# Optimal feedforward gain from an imperfect upstream measurement

## Statement

A resist line has a linewidth deviation $x$ from its target. Metrology reads $y=x+m$, where $m$ is the measurement noise. The gate trim etch is asked to remove an extra linewidth $u=gy$ beyond its nominal trim. The gate then deviates from its own target by

$$z=x-gy+e=(1-g)x-gm+e ,$$

where $e$ is the noise of the etch step. Positive $x$ and $z$ mean a line that is too wide, and positive $u$ means more removal. The quantities $x$, $m$ and $e$ have zero mean, are mutually uncorrelated, and have variances $S_x>0$, $S_m>0$ and $S_e\ge 0$.

Among all constant gains $g$, the final variance is smallest at

$$g^*=\frac{S_x}{S_x+S_m},\qquad V(g^*)=\frac{S_xS_m}{S_x+S_m}+S_e .$$

Full correction, $g=1$, gives a larger variance than no correction exactly when $S_m>S_x$.

## Smallest model

Let each source of variation take two values, with equal probability and independently of the others:

$$x=\pm a,\qquad m=\pm b,\qquad e=\pm c,\qquad a,b,c>0 .$$

The means vanish, and the variances are $S_x=a^2$, $S_m=b^2$ and $S_e=c^2$. There are eight equally likely outcomes.

## Proof in the model

**Final variance.** Average $z^2$ over the eight outcomes. Each product of two different sources is positive as often as it is negative, with the same magnitude, so the cross terms cancel:

$$V(g)=(1-g)^2a^2+g^2b^2+c^2 .$$

**Best gain.** Completing the square gives

$$V(g)=c^2+\frac{a^2b^2}{a^2+b^2}+(a^2+b^2)\,(g-g^*)^2,\qquad g^*=\frac{a^2}{a^2+b^2}.$$

The last term is never negative and vanishes only at $g=g^*$. This proves the best gain and the variance it leaves.

**Harmful gains.** The parabola is symmetric about $g^*$, so $V(2g^*)=V(0)$. A gain lowers the variance if $0<g<2g^*$ and raises it if $g<0$ or $g>2g^*$. For full correction,

$$V(1)-V(0)=b^2-a^2 ,$$

which is positive exactly when $b>a$. The etch noise cancels from this comparison.

**Outcome by outcome.** At $g=g^*$ the part of the deviation left by the correction, $r=x-g^*y$, is:

| $x$ | $m$ | Reading $y$ | Remainder $r$ |
|---|---|---|---|
| $a$ | $b$ | $a+b$ | $-ab(a-b)/(a^2+b^2)$ |
| $a$ | $-b$ | $a-b$ | $ab(a+b)/(a^2+b^2)$ |
| $-a$ | $b$ | $-(a-b)$ | $-ab(a+b)/(a^2+b^2)$ |
| $-a$ | $-b$ | $-(a+b)$ | $ab(a-b)/(a^2+b^2)$ |

The mean square of the last column is

$$\frac{a^2b^2\left[(a-b)^2+(a+b)^2\right]}{2(a^2+b^2)^2}=\frac{a^2b^2}{a^2+b^2},$$

in agreement with the completed square.

## Numbers

Take an assumed incoming amplitude $a=$ 2 nm, an assumed etch-noise amplitude $c=$ 0.5 nm and an assumed nominal trim of 20 nm. Two metrology tools, A and B, have the assumed noise amplitudes $b$ in the first row of the table. The nominal trim exceeds $a+b+c$ for both tools, so the removed linewidth stays positive for every gain from 0 to 1.

| Quantity | Tool A | Tool B |
|---|---|---|
| Noise amplitude $b$ (nm) | 1 | 3 |
| Best gain $g^*$ | 0.800 | 0.308 |
| Break-even gain $2g^*$ | 1.60 | 0.615 |
| Final variance at $g=0$ (nm²) | 4.25 | 4.25 |
| Final variance at $g=g^*$ (nm²) | 1.05 | 3.02 |
| Final variance at $g=1$ (nm²) | 1.25 | 9.25 |

For tool A, full correction lowers the variance, though less than the best gain does. For tool B, full correction raises it above the uncorrected value, while the best gain still lowers it.

The completed square makes the final variance a parabola in the gain, plotted here for both tools with $a=$ 2 nm and $c=$ 0.5 nm, and with $b=$ 1 nm for tool A and 3 nm for tool B. The curve for tool B has its minimum at a smaller gain and crosses the uncorrected level at $g=2g^*=$ 0.615. The curve for tool A stays below that level for every plotted gain above zero.

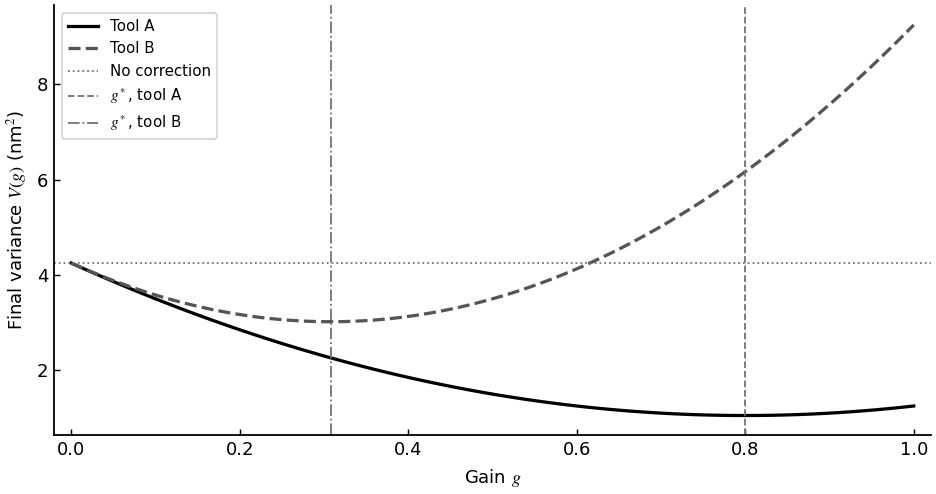

With tool A at its best gain, the remainder $r$ has magnitude 0.400 nm when $x$ and $m$ have equal signs and 1.20 nm when their signs differ. The mean of the two squares is 0.800 nm². Adding $c^2=$ 0.250 nm² gives the tabulated minimum.

## Comparison with the general statement

For arbitrary distributions that satisfy the premises of the statement, expanding $z^2$ and using the vanishing correlations gives

$$V(g)=(1-g)^2S_x+g^2S_m+S_e$$

$$\phantom{V(g)}=S_e+\frac{S_xS_m}{S_x+S_m}+(S_x+S_m)(g-g^*)^2 .$$

This is the model's formula with $a^2$, $b^2$ and $c^2$ replaced by $S_x$, $S_m$ and $S_e$. Since $a$, $b$ and $c$ can take any positive values, the two-valued model reproduces the general result for every set of positive variances. The general comparison of full with no correction is $V(1)-V(0)=S_m-S_x$, which completes the proof of the statement.

## What "best" covers

The minimum was taken over corrections proportional to the reading. A correction $u(y)$ of another form can do better, and the model shows when.

**Unequal amplitudes.** If $a\ne b$, the four readings in the outcome table are all different, so each reading identifies $x$. A lookup table that sets $u(y)=x$ leaves the variance $c^2$, which is below $V(g^*)$. It uses the known two-valued distributions, whereas $g^*$ uses the variances alone.

**Equal amplitudes.** If $a=b$, the readings are $2a$, $0$, $0$ and $-2a$. The mean of $x$ at a given reading is $a$, $0$ or $-a$ respectively, which equals $y/2$. The mean at each reading minimises the mean square error there, so the proportional correction with $g^*=1/2$ is then the best of all functions of $y$.

**Gaussian deviations.** Let $x$ and $m$ be independent Gaussian variables, and let $e$ be independent of both. The remainder $r=x-g^*y$ satisfies

$$\langle ry\rangle=S_x-g^*(S_x+S_m)=0 .$$

Since $r$ and $y$ are jointly Gaussian and uncorrelated, they are independent. For any correction $u(y)$ of finite variance, the cross term therefore vanishes:

$$\left\langle (x-u)^2\right\rangle=\langle r^2\rangle+\left\langle (g^*y-u)^2\right\rangle .$$

The minimum is reached at $u=g^*y$. Under these premises the gain $g^*$ gives the best correction among all functions of the reading, linear or not.